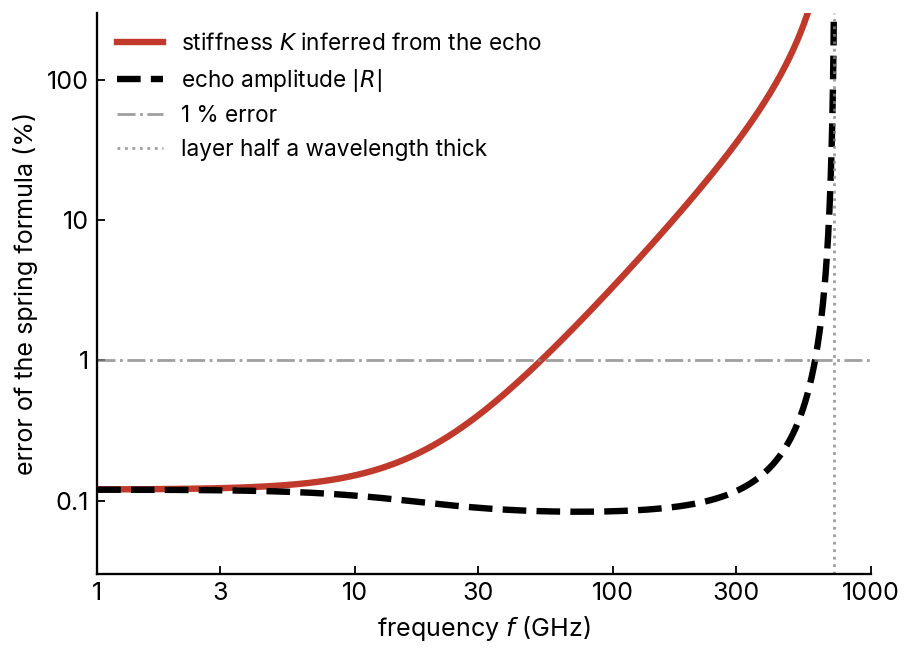

Hi Leila,

For the 2 nm organic residue between the tungsten films, you can use the spring formula

$$K=\frac{\omega Z}{2}\sqrt{\frac{1}{|R|^2}-1}$$

from 1 GHz up to about 50 GHz if you want the stiffness $K$ within 1 %. That limit is where the red curve crosses the grey 1 % line. Here $\omega=2\pi f$, $Z$ is tungsten's acoustic impedance and $|R|$ the echo amplitude relative to the incident wave.

If you only need to predict $|R|$, follow the dashed curve to the same line: your range then reaches more than ten times higher in frequency.

The gap between the curves comes from inverting the formula. A small relative error in $|R|$ grows by $1/(1-|R|^2)$ on its way to $K$. At 100 GHz, $|R|\approx0.988$, so the factor is about 40. Read the dashed curve there, multiply by 40, and you land on the red one. The echo is almost total, so it hardly depends on $K$ any more.

The curves compare the spring with a full elastic layer, using assumed residue properties and no absorption. Losses in the residue or the tungsten could cost you more than 1 % even inside this range, so correct for them separately.

Best,
Mateo